# Continuity equation and particle number from the gauge invariance of $\Phi$

## 1. Premises and conventions

Set $\hbar=k_B=1$. Fermions occupy a finite set of spin orbitals $i$, with

$$H(t)=\sum_{ij}h_{ij}(t)\,c_i^\dagger c_j+\tfrac12\sum_{ij}v_{ij}\,c_i^\dagger c_j^\dagger c_jc_i ,$$

where $h$ is Hermitian and $v$ is real and symmetric. The system starts in equilibrium at temperature $T=1/\beta$ and chemical potential $\mu$. The time $z$ follows a contour from $0$ along the real axis, back to $0$, and down to $-i\beta$. On the last branch $h$ is replaced by $h(0)-\mu$.

The label $1$ means $(i,z_1)$, and $\int d1$ sums over orbitals and integrates along the contour. The label $1^+$ is infinitesimally later than $1$, and $v(1,2)=v_{ij}\delta(z_1,z_2)$. The Green's function $G(1,2)=-i\langle T_C\,c(1)c^\dagger(2)\rangle$ is antiperiodic between the ends of the contour. It gives the density matrix and the occupations:

$$\rho_{ij}=\langle c_j^\dagger c_i\rangle=-iG(iz,jz^+),\qquad n_i=\rho_{ii}.$$

**Premise A ($\Phi$-derivability).** The functional $\Phi[G]$ is a sum of closed diagrams made of $G$ and $v$ lines, with fixed coefficients and with equal-time lines ordered as in $\rho$. Its derivative defines the self-energy $\Sigma[G]$:

$$\delta\Phi=\int d1\,d2\;\Sigma(1,2)\,\delta G(2,1^+).\tag{1}$$

**Premise B (self-consistency).** With $\Sigma=\Sigma[G]$, the function $G$ solves both forms of the Dyson equation,

$$i\partial_{z_1}G(1,2)-(hG)(1,2)=\delta(1,2)+\int d3\,\Sigma(1,3)G(3,2),\tag{2a}$$

$$-i\partial_{z_2}G(1,2)-(Gh)(1,2)=\delta(1,2)+\int d3\,G(1,3)\Sigma(3,2).\tag{2b}$$

For the $GW$ approximation, define $P(1,2)=-iG(1,2)G(2,1)$ and $W=(1-vP)^{-1}v$, both symmetric in their arguments. With $\operatorname{Tr}_C$ the trace over orbitals and contour times, take

$$\Phi_{GW}=-\tfrac i2\int d1\,d2\;v(1,2)G(1,1^+)G(2,2^+)+\tfrac12\operatorname{Tr}_C\ln(1-vP).$$

The logarithmic term varies by $-\tfrac12\operatorname{Tr}_C[W\delta P]$, and the two factors of $G$ in $P$ contribute equally. Hence

$$\Sigma(1,2)=-i\delta(1,2)\int d3\,v(1,3)G(3,3^+)+iG(1,2)W(1,2).$$

Self-consistent $GW$ satisfies both premises. The scheme $G_0W_0$ solves (2) with $\Sigma[G_0]$, built from a reference function $G_0$, and so gives up Premise B.

## 2. Invariance of $\Phi$

Let $\Lambda(1)$ be real and smooth, with equal values at the two ends of the contour so that antiperiodicity is kept. Transform

$$G(1,2)\to e^{i\Lambda(1)}G(1,2)\,e^{-i\Lambda(2)}.\tag{3}$$

> **Predict.** What phase does a closed diagram acquire? Count the $G$ lines at one vertex.

Each end of a $v$ line has one incoming and one outgoing $G$ line, at the same orbital and time. They bring the factors $e^{i\Lambda}$ and $e^{-i\Lambda}$, which cancel. Every diagram is therefore unchanged, and so is $\Phi$. In $\Phi_{GW}$ this is visible in $G(1,1^+)$ and $P(1,2)$, each of which is invariant. The Dyson equation was not used, so the invariance holds for any argument $G$.

## 3. The local identity

> **Predict.** Invariance holds for an arbitrary function $\Lambda$. Does it give one condition, or one for each orbital and time?

To first order in $\Lambda$, the change (3) is $\delta G(2,1)=i[\Lambda(2)-\Lambda(1)]G(2,1)$. Insert it in (1) and exchange the integration labels in the term with $\Lambda(2)$:

$$\delta\Phi=-i\int d1\,\Lambda(1)\,C(1),$$

$$C(1)=\int d2\,\big[\Sigma(1,2)G(2,1^+)-G(1,2)\Sigma(2,1^+)\big].\tag{4}$$

Since $\delta\Phi=0$, and $\Lambda$ can be concentrated near any orbital and contour time,

$$C(1)=0\qquad\text{if }\Sigma=\Sigma[G].\tag{5}$$

## 4. The continuity equation

> **Predict.** Which combination of (2a) and (2b) contains both $dn_i/dt$ and $C$?

Subtract (2b) from (2a), so that the delta functions cancel, and set $2=1^+$ at a real time $t$. The right side becomes $C(1)$. On the left, $\partial_{z_1}+\partial_{z_2}$ is the total derivative of the equal-time function $G=i\rho$, which gives

$$-\frac{dn_i}{dt}-i[h,\rho]_{ii}=C(1).$$

Define the particle current from orbital $i$ to orbital $l$ and its lattice divergence by

$$J_{il}=i\,(h_{il}\rho_{li}-h_{li}\rho_{il})=-J_{li},\qquad(\operatorname{div}J)_i=\sum_lJ_{il}.$$

Then $i[h,\rho]_{ii}=(\operatorname{div}J)_i$, and any solution of (2) obeys $dn_i/dt+(\operatorname{div}J)_i=-C(1)$. Premise B allows the use of (5):

$$\boxed{\frac{dn_i}{dt}+(\operatorname{div}J)_i=0.}\tag{6}$$

In the sum over $i$ the currents cancel in pairs, so $N=\sum_in_i$ is constant under any driving $h(t)$.

> **Predict.** $G_0W_0$ uses the same diagrams as $GW$. Which step is lost?

Identity (5) holds for the pair $\Sigma[G_0]$, $G_0$, whereas the equation of motion contains the pair $\Sigma[G_0]$, $G$. The local Hartree term drops out of (4), leaving

$$C(1)=i\int d2\;W_0(1,2)\big[G_0(1,2)G(2,1)-G(1,2)G_0(2,1)\big].$$

The bracket vanishes for $G=G_0$. For $G\ne G_0$, gauge invariance no longer forces this source term to vanish.

## 5. Particle number from stationarity

In equilibrium put $z=-i\tau$ and $G=i\mathcal G$. The contour self-energy is likewise $i$ times the Matsubara self-energy, which $\Sigma$ denotes from here on. With $\omega_n=(2n+1)\pi T$ and $\operatorname{tr}$ the orbital trace, define

$$\mathcal G(i\omega_n)=\int_0^\beta d\tau\,e^{i\omega_n\tau}\mathcal G(\tau),\qquad\operatorname{Tr}X=T\sum_ne^{i\omega_n0^+}\operatorname{tr}X(i\omega_n),$$

so that $\operatorname{Tr}\mathcal G=N$. In (1), two factors $i$ from the functions and two factors $-i$ from the measures multiply to one, giving $\delta(T\Phi)=\operatorname{Tr}[\Sigma\,\delta\mathcal G]$.

The grand potential of the approximation is defined as the value, at the solution, of the Klein functional

$$\Omega[\mathcal G,\mu]=T\Phi[\mathcal G]+\operatorname{Tr}\ln(-\mathcal G)-\operatorname{Tr}\big[(i\omega_n+\mu-h)\mathcal G-1\big].$$

> **Predict.** Changing $\mu$ changes every line in $\Phi$. How much of that change survives in $d\Omega/d\mu$?

At fixed $\mu$,

$$\delta\Omega=\operatorname{Tr}\Big[\big(\Sigma[\mathcal G]+\mathcal G^{-1}-i\omega_n-\mu+h\big)\,\delta\mathcal G\Big].$$

At fixed $\mathcal G$, the last term of $\Omega$ holds all the dependence on $\mu$, so $\partial\Omega/\partial\mu=-\operatorname{Tr}\mathcal G$. Let $\mathcal G$ be differentiable in $\mu$ and solve $\mathcal G^{-1}=i\omega_n+\mu-h-\Sigma_{\rm used}$. The chain rule gives

$$-\frac{d\Omega}{d\mu}=\operatorname{Tr}\mathcal G-\operatorname{Tr}\Big[\big(\Sigma[\mathcal G]-\Sigma_{\rm used}\big)\frac{d\mathcal G}{d\mu}\Big].$$

Under Premise B the second term vanishes, because $\Omega$ is stationary:

$$\boxed{-\frac{d\Omega}{d\mu}=\operatorname{Tr}\mathcal G=N.}\tag{7}$$

The thermodynamic particle number thus equals the number that (6) conserves.

## 6. Counting particles at zero temperature

Take $T\to0$ for a translation-invariant, spin-symmetric state with one band $\varepsilon_k$. Then $\operatorname{Tr}$ becomes $2\sum_k\int d\omega/2\pi$, with the same convergence factor. Assume that:

- $\mathcal G_k$ has a non-negative spectral weight that vanishes in an interval around $\mu$;
- $\mathcal G_k(0)\neq0$;
- $\Sigma_k(i\omega)$ tends to a constant at large $|\omega|$.

> **Predict.** The $\tau$ axis is now the whole line. What does $\Lambda=a\tau$ do to $\mathcal G_k(i\omega)$?

It shifts $\omega$ to $\omega+a$ on every line. In each diagram this is a change of integration variables, so $T\Phi$ is unchanged. Differentiation at $a=0$ gives

$$\operatorname{Tr}\big[\Sigma[\mathcal G]\,\partial_\omega\mathcal G\big]=0.\tag{8}$$

The tail $1/i\omega$ contributes $\tfrac12$ through the convergence factor, so the occupation per spin, integrated between symmetric limits, is

$$n_k=\tfrac12+\int\frac{d\omega}{2\pi}\,\mathcal G_k(i\omega).\tag{9}$$

Differentiating $\mathcal G_k^{-1}=i\omega+\mu-\varepsilon_k-\Sigma_{{\rm used},k}$ yields

$$\mathcal G_k=-i\,\partial_\omega\ln\mathcal G_k^{-1}-i\,\mathcal G_k\,\partial_\omega\Sigma_{{\rm used},k}.$$

Non-negative spectral weight gives $\operatorname{Im}\mathcal G_k^{-1}$ the sign of $\omega$. Thus $\mathcal G_k^{-1}$ runs from $-i\infty$ to $+i\infty$ and crosses the real axis once, at $\omega=0$. Its phase changes by $+\pi$ if $\mathcal G_k^{-1}(0)>0$ and by $-\pi$ otherwise, so the logarithm adds $\pm\tfrac12$ to (9). Summing over $k$ and spin, with $\theta$ the step function,

$$N=2\sum_k\theta\big(\mathcal G_k^{-1}(0)\big)+D,\qquad D=-i\operatorname{Tr}\big[\mathcal G\,\partial_\omega\Sigma_{\rm used}\big].\tag{10}$$

Integration by parts gives $D=i\operatorname{Tr}[\Sigma_{\rm used}\,\partial_\omega\mathcal G]$. By (8), **a self-consistent solution has $D=0$ and an integer $N$.**

## 7. Illustration: four-site Hubbard ring at quarter filling

Take a model ring at $T=0$ with nearest-neighbour hopping $-1$, which fixes the energy unit. Then $\varepsilon_k=-2\cos k$ with $k=0,\pm\pi/2,\pi$. Set $v_{ij}=U$ for spin orbitals on the same site, equal spins included, with the assumed value $U$ = 4.

The reference $\mathcal G_{0k}=1/(i\omega-\xi_k)$ is the Hartree–Fock function with two electrons in $k=0$. The Hartree term $UN/4$ and the exchange term $-UN/8$ add up to $U/4$. Choosing $\mu=U/4-1$ in both schemes gives $\xi_k=\varepsilon_k+1$.

For each $q\ne0$ there is one transition energy, $\Delta_q=\varepsilon_q-\varepsilon_0$. The spin-summed polarization is $-\tfrac12e^{-\Delta_q|\tau|}$, and it vanishes for $q=0$. In frequency,

$$P_0=-\frac{\Delta_q}{\nu^2+\Delta_q^2},\qquad W_0-U=-\frac{U^2\Delta_q}{\nu^2+E_q^2},\qquad E_q^2=\Delta_q^2+U\Delta_q.$$

The correlation self-energy is $-\mathcal G_0(W_0-U)$ in position and imaginary time. With $\zeta=i\omega$ its transform is

$$\Sigma_{c,k}=\sum_{q\ne0}\frac{U^2\Delta_q/(8E_q)}{\zeta-\xi_{k-q}-E_q\operatorname{sgn}\xi_{k-q}},\qquad\mathcal G_k=\frac1{\zeta-\xi_k-\Sigma_{c,k}}.$$

> **Predict.** Suppose no $\mathcal G_k^{-1}(0)$ changes sign when $\Sigma_c$ is added. Must $G_0W_0$ still hold two electrons?

Evaluating (9) gives:

| $k$ | $\xi_k$ | $\mathcal G_k^{-1}(0)$ | $n_k$ in $G_0W_0$ |
|---|---|---|---|
| $0$ | $-1$ | 1.681 | 0.9276 |
| $\pm\pi/2$ | $1$ | -0.868 | 0.0374 |
| $\pi$ | $3$ | -2.695 | 0.0151 |

The step functions in (10) count two electrons, yet the occupations add up to $N$ = 2.0351. A separate integration of $D$ gives 0.0351, which accounts for the excess. A self-consistent $GW$ solution with these signs and the properties assumed in Section 6 has $N=2$.

> **Predict.** Expand both schemes in powers of $U$. Which term removes the excess in $GW$?

Write $\Sigma_c=U^2s+O(U^3)$, where

$$8s_0=\frac2{\zeta-3}+\frac1{\zeta-7},\quad 8s_{\pm\pi/2}=\frac1{\zeta+3}+\frac2{\zeta-5},\quad 8s_\pi=\frac2{\zeta-3}+\frac1{\zeta+5}.$$

In $\mathcal G=\mathcal G_0+\mathcal G_0^2\Sigma_c+\mathcal G_0^3\Sigma_c^2+\dots$, the trace of the second term vanishes by (8) applied to $\mathcal G_0$, since $\partial_\omega\mathcal G_0=-i\mathcal G_0^2$. Therefore

$$N_{G_0W_0}=2+AU^4+O(U^5),\qquad A=\operatorname{Tr}[\mathcal G_0^3s^2].$$

The residues at negative $\zeta$ give $A$ = 0.001678.

For $GW$, take the solution that is a power series in $U$. Each line inside the self-energy then changes by $U^2d$ at leading order, with $d=\mathcal G_0^2s$. With $\mathcal G(r,\tau)=\tfrac14\sum_ke^{ikr}\mathcal G_k(\tau)$, the second-order self-energy is $-2U^2\mathcal G(r,\tau)^2\mathcal G(-r,-\tau)$. It changes by $U^4\delta s$, where

$$\delta s(r,\tau)=-4\,\mathcal G_0(r,\tau)\,d(r,\tau)\,\mathcal G_0(-r,-\tau)-2\,\mathcal G_0(r,\tau)^2\,d(-r,-\tau).$$

The static term changes by $U(N-2)/8$, which is of higher order. Since $\mathcal G_0^2$ transforms to $-\tau\mathcal G_0(\tau)$,

$$N_{GW}=2+(A+B)U^4+O(U^5),$$

$$B=\operatorname{Tr}[\mathcal G_0^2\,\delta s]=8\sum_{r=0}^3\int_{-\infty}^{\infty}d\tau\;\tau\,\mathcal G_0(-r,-\tau)\,\delta s(r,\tau).$$

To obtain $d(r,\tau)$, split $d_k$ into partial fractions. A pole $1/(\zeta-E)$ transforms to $-\operatorname{sgn}(E)\,\theta(E\tau)\,e^{-E\tau}$, and higher poles follow by differentiation with respect to $E$. The integral gives $B$ = −0.001678, so $B=-A$. Dressing the lines inside the self-energy cancels the fourth-order excess of $G_0W_0$, as (8) and (10) require.

The plot below shows the excess $N-2$ of $G_0W_0$ against $U$ at $\mu=U/4-1$, with each $n_k$ taken as the residue of $\mathcal G_k$ at its pole with negative $\zeta$. The excess follows $AU^4$ at weak coupling and then grows more slowly: at $U$ = 4 it is 0.035, where the leading term alone would give 0.43. For a self-consistent $GW$ solution with the same signs of $\mathcal G_k^{-1}(0)$ and the properties assumed in Section 6, the excess is zero.

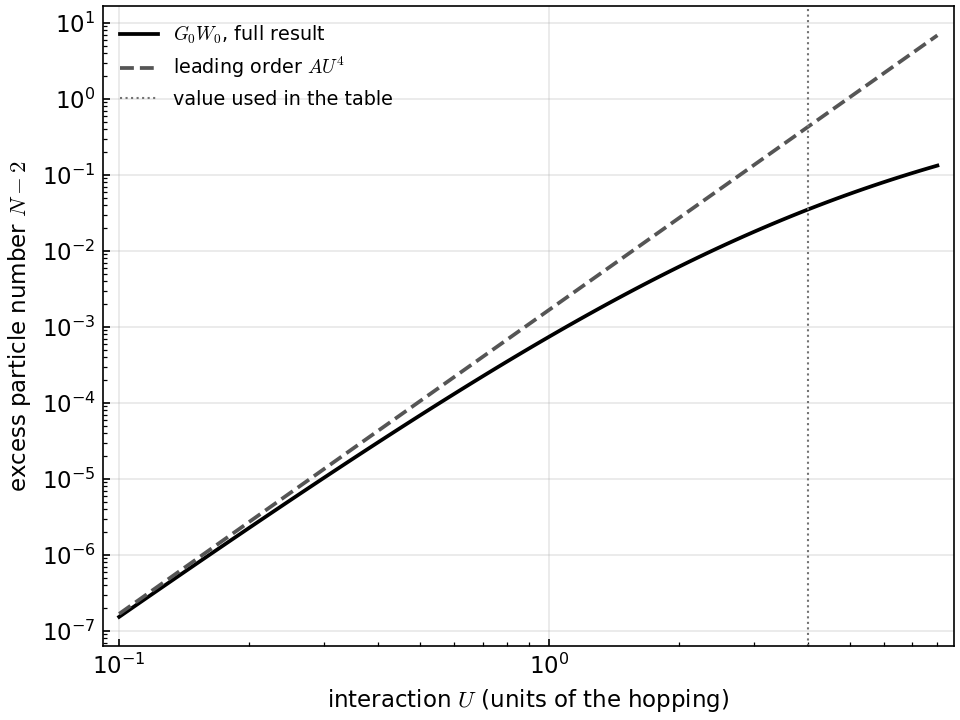

